# Why does LDA exchange attract two frozen hydrogen atoms, and how does the large-$s$ enhancement factor change the sign?

I model triplet H₂ by two spin-up electrons whose density is frozen to a sum of 1s densities on nuclei a distance $R$ apart:

$$n=n_A+n_B,\qquad n_{A,B}=\frac{e^{-2r_{A,B}/a_0}}{\pi a_0^3}.$$

Here $a_0$ is the Bohr radius and $E_h$ is the hartree. For a fully spin-polarized density, a semilocal exchange functional reads

$$E_x[n]=-CE_ha_0\int n^{4/3}F(s)\,d^3r,\qquad s=\frac{|\nabla n|}{2k\,n^{4/3}},$$

with $C=\tfrac34(6/\pi)^{1/3}$ and $k=(6\pi^2)^{1/3}$. My four enhancement factors are defined as follows.

- LDA: $F=1$.
- PBE: $F=1+\kappa-\kappa/(1+\mu s^2/\kappa)$, with $\kappa$ = 0.804 and $\mu$ = 0.21951.
- PW86: $F=(1+b_1s^2+b_2s^4+b_3s^6)^{1/15}$, with $b_1$ = 1.296, $b_2$ = 14 and $b_3$ = 0.2.
- B88: $F=1+(\beta/C)\,x^2/(1+6\beta x\,\operatorname{arsinh}x)$, with $x=2ks$ and $\beta$ = 0.0042.

I want the nonadditive exchange energy

$$\Delta E_x=E_x[n_A+n_B]-E_x[n_A]-E_x[n_B],$$

and I call it attractive when it is negative.

**(a)** Why is it attractive in LDA?

**(b)** What changes for $F=c\,s^p$, with $c>0$ and $0\le p\le1$?

**(c)** What are its values for the four functionals at $R$ = 6 $a_0$ and $R$ = 12 $a_0$?

**(d)** Which $p$ separates attraction from repulsion as $R\to\infty$, and in what sense is the attraction spurious?

---

## Answer

### (a) LDA: superadditivity

Let $y=n_A/n$, so that $0<y<1$. For $F=1$ the integrand of $\Delta E_x$ is

$$\Delta\varepsilon=-CE_ha_0\,n^{4/3}\left[1-y^{4/3}-(1-y)^{4/3}\right].$$

Since $y^{4/3}<y$ and $(1-y)^{4/3}<1-y$, the bracket is positive: $n^{4/3}$ is superadditive. Thus $\Delta\varepsilon<0$ at every point. The shape of the 1s density did not enter, so LDA exchange attracts any two overlapping frozen densities of the same spin.

### (b) A power law: an attraction and a repulsion

For $F=cs^p$ the energy density is

$$\varepsilon=-cC(2k)^{-p}E_ha_0\,n^{4(1-p)/3}|\nabla n|^p .$$

Multiplying $n$ by a constant $\lambda$ multiplies $\varepsilon$ by $\lambda^q$, with the degree

$$q=\frac{4(1-p)}{3}+p=\frac{4-p}{3}.$$

Each atom has $|\nabla n_{A,B}|=2n_{A,B}/a_0$. Define

$$w=\frac{a_0|\nabla n|}{2n}.$$

The triangle inequality gives $w\le1$, with equality where the two atomic gradients are parallel. Subtracting the atomic energy densities yields

$$\Delta\varepsilon=cCk^{-p}E_ha_0^{1-p}\,n^q\Big\{\big[1-w^p\big]-\big[1-y^q-(1-y)^q\big]\Big\}.\tag{1}$$

The factor $a_0^{1-p}n^q$ has the unit $a_0^{-3}$, so this is an energy per volume.

The first bracket is a repulsion caused by the cancellation of gradients between the atoms. At a point with $0<w<1$ it is zero for $p=0$ and grows with $p$. The second bracket is the attraction from superadditivity. It shrinks as $p$ grows and vanishes at $p=1$, where $q=1$. Hence $p=0$ is attractive and $p=1$ is repulsive at every $R>0$.

At large $s$, PBE tends to the constant $1+\kappa$, so it shares $p=0$ with LDA. PW86 tends to $b_3^{1/15}s^{2/5}$, so it has $p=2/5$. B88 grows as $s/\ln s$, which is $p=1$ apart from the logarithm.

### (c) The four functionals in numbers

Introduce the dimensionless variables

$$L=\frac{R}{a_0},\qquad u=\frac{r_A+r_B}{a_0}-L,\qquad t=\frac{r_A-r_B}{a_0},$$

with $u\ge0$ and $|t|\le L$. These are shifted and scaled prolate spheroidal coordinates. After integration over the azimuth, the volume element is

$$d^3r=\frac{\pi a_0^3}{4L}\,D\,du\,dt,\qquad D=(L+u)^2-t^2 .$$

The densities become $n_A=ge^{-t}$, $n_B=ge^{t}$ and $n=2g\cosh t$, where $g=e^{-L-u}/(\pi a_0^3)$.

By the law of cosines, the angle $\theta$ between the atomic gradients obeys $1-\cos\theta=2(L^2-t^2)/D$. Inserting this into $n^2w^2=n_A^2+n_B^2+2n_An_B\cos\theta$ gives

$$w^2=1-\frac{L^2-t^2}{D\cosh^2t}.\tag{2}$$

With $\sigma=\pi^{1/3}e^{(L+u)/3}/k$, the reduced gradients of the two atoms and of the sum are

$$s_A=\sigma e^{t/3},\qquad s_B=\sigma e^{-t/3},\qquad s=\frac{\sigma w}{(2\cosh t)^{1/3}}.$$

Collecting the factors, we get $\Delta E_x=-P\,I$ with

$$P=\frac{C\,e^{-4L/3}}{4\pi^{1/3}L}\,E_h,\qquad I=\int_0^\infty\!du\int_{-L}^{L}\!dt\;D\,e^{-4u/3}\,G,\tag{3}$$

$$G=(2\cosh t)^{4/3}F(s)-e^{-4t/3}F(s_A)-e^{4t/3}F(s_B).$$

The lengths have cancelled as $a_0\cdot a_0^{-4}\cdot a_0^3$, leaving an energy $P$ and a pure number $I$.

With $E_h$ = 27.211 eV, the prefactor is $P$ = 0.242 meV at $L$ = 6 and $P$ = 4.05 × 10⁻⁵ meV at $L$ = 12. Numerical quadrature of (3) with the full enhancement factors gives:

| Functional | $I$ at $L$ = 6 | $\Delta E_x$ (meV) | $I$ at $L$ = 12 | $\Delta E_x$ (meV) |
|---|---|---|---|---|
| LDA | 80.1 | −19.4 | 312 | −0.0126 |
| PBE | 36.8 | −8.90 | 506 | −0.0205 |
| PW86 | 27.1 | −6.56 | −140 | 0.00568 |
| B88 | −23.2 | 5.61 | −1830 | 0.0742 |

At the shorter distance the energies rise in the order **LDA < PBE < PW86 < B88**. The first three attract and B88 repels.

The bond midpoint shows the same order. There $w=0$ and $F(0)=1$, so $G=2^{4/3}-2F(\sigma)$, which is repulsive once $F(\sigma)>2^{1/3}$. At $L$ = 6 the midpoint has $\sigma$ = 2.78, and $F(\sigma)$ is 1.55 for PBE, 1.58 for PW86 and 1.69 for B88. All three exceed the threshold.

At the longer distance PW86 has turned repulsive, and PBE has become more attractive than LDA. Both features carry over to the limit $R\to\infty$.

### (d) Large separation

For the power law,

$$G=c\,\sigma^p\left[(2\cosh t)^qw^p-2\cosh qt\right].$$

As $L\to\infty$ at fixed $u$ and $t$, we have $D/L^2\to1$, and (2) gives $w\to|\tanh t|$. Equation (2) also implies $|\tanh t|\le w\le1$, so the bracket is bounded by a constant times $e^{-(2-q)|t|}$. Dominated convergence then allows the limit to be taken under the integral. The $u$ integral gives $1/q$, and

$$\Delta E_x\simeq-\frac{cC\,\pi^{1-q}}{4q\,k^p}\,J(p)\,L\,e^{-qL}\,E_h,\tag{4}$$

$$J(p)=2\int_0^\infty\left[(2\cosh t)^q\tanh^pt-2\cosh qt\right]dt .$$

To evaluate $J$, use the identity

$$\frac{d}{dt}\left[\cosh^qt\,\tanh^{p+1}t\right]=q\cosh^qt\,\tanh^pt+(p+1-q)\cosh^{q-2}t\,\tanh^pt .$$

Integrating up to $T$ produces the boundary term $(2\cosh T)^q\tanh^{p+1}T-2\sinh qT$, which tends to zero because $0<q<2$. What remains is

$$J=-\frac{2^{q+1}(p+1-q)}{q}\int_0^\infty\cosh^{q-2}t\,\tanh^pt\,dt .$$

The substitution $z=\tanh^2t$ turns this integral into half an Euler beta function $\mathrm B$. With $p+1-q=(4p-1)/3$,

$$\boxed{J(p)=2^q\,\frac{1-4p}{4-p}\;\mathrm B\!\left(\frac{1+p}{2},\frac{2+p}{6}\right)}$$

The beta function is positive. For these frozen 1s densities, **the tail is attractive for $p<1/4$ and repulsive for $p>1/4$**. In particular, $J(0)$ = 2.65, $J(2/5)$ = −1.16 and $J(1)=-4$.

The tail integral $J(p)$ is plotted for $0\le p\le1$; by (4), positive values mean attraction and negative values repulsion. It falls steadily with $p$ and crosses zero at $p=1/4$, so LDA and PBE, at $p=0$, lie on the attractive side and PW86, at $p=2/5$, on the repulsive side.

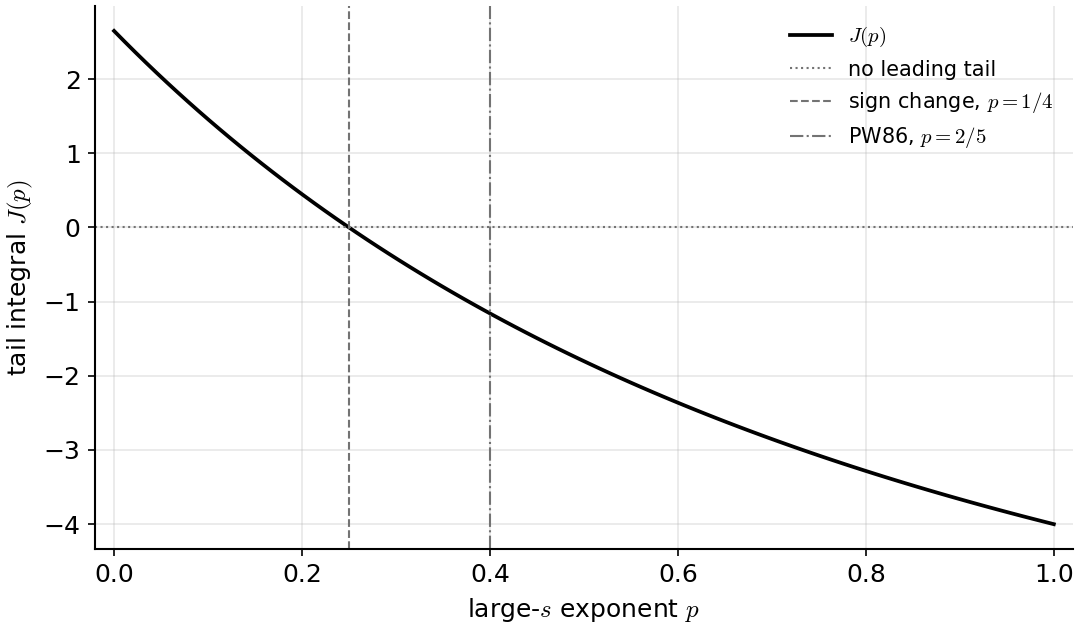

Equation (4) also covers PBE and PW86. At fixed $u>0$ and $t$, all three reduced gradients grow as $e^{L/3}$, so the large-$s$ forms apply. The dominating bound survives because $sF'/F$ is bounded, as is $F/s^p$ over the range of the atomic gradients. The tails are

- LDA: $\Delta E_x\simeq$ −0.316 $L\,e^{-4L/3}E_h$,
- PBE: $\Delta E_x\simeq$ −0.569 $L\,e^{-4L/3}E_h$,
- PW86: $\Delta E_x\simeq$ 0.0931 $L\,e^{-6L/5}E_h$.

The PBE attraction therefore tends to $1+\kappa$ times the LDA attraction.

To see what is spurious, compare with the Fock exchange of the triplet determinant built from the orbitals $\phi_{A,B}=\sqrt{n_{A,B}}$. Their overlap is $S=e^{-L}(1+L+L^2/3)$, and the density matrix is

$$\gamma(\mathbf r,\mathbf r')=\frac{\phi_A\phi_A'+\phi_B\phi_B'-S(\phi_A\phi_B'+\phi_B\phi_A')}{1-S^2},$$

where a prime denotes the argument $\mathbf r'$. The Fock energy is

$$E_x^{\text{Fock}}=-\frac{E_ha_0}{2}\iint\frac{\gamma^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

Every term beyond the two atomic exchange energies contains at least two factors, each of which is either $S$ or the product $\phi_A\phi_B=g$. Each such factor carries $e^{-L}$, so the nonadditive Fock exchange is bounded by a power of $L$ times $e^{-2L}$.

The LDA and PBE attractions decay as $Le^{-4L/3}$ and exceed this bound by a factor that grows without limit. They have no counterpart in the Fock exchange that they approximate, and neither does the repulsive PW86 tail. Being exponential, they cannot supply a dispersion term $-C_6/R^6$ either. In this model, a pairwise dispersion correction is thus added to a spurious attractive tail with LDA or PBE exchange, and to a spurious repulsive tail with PW86 exchange.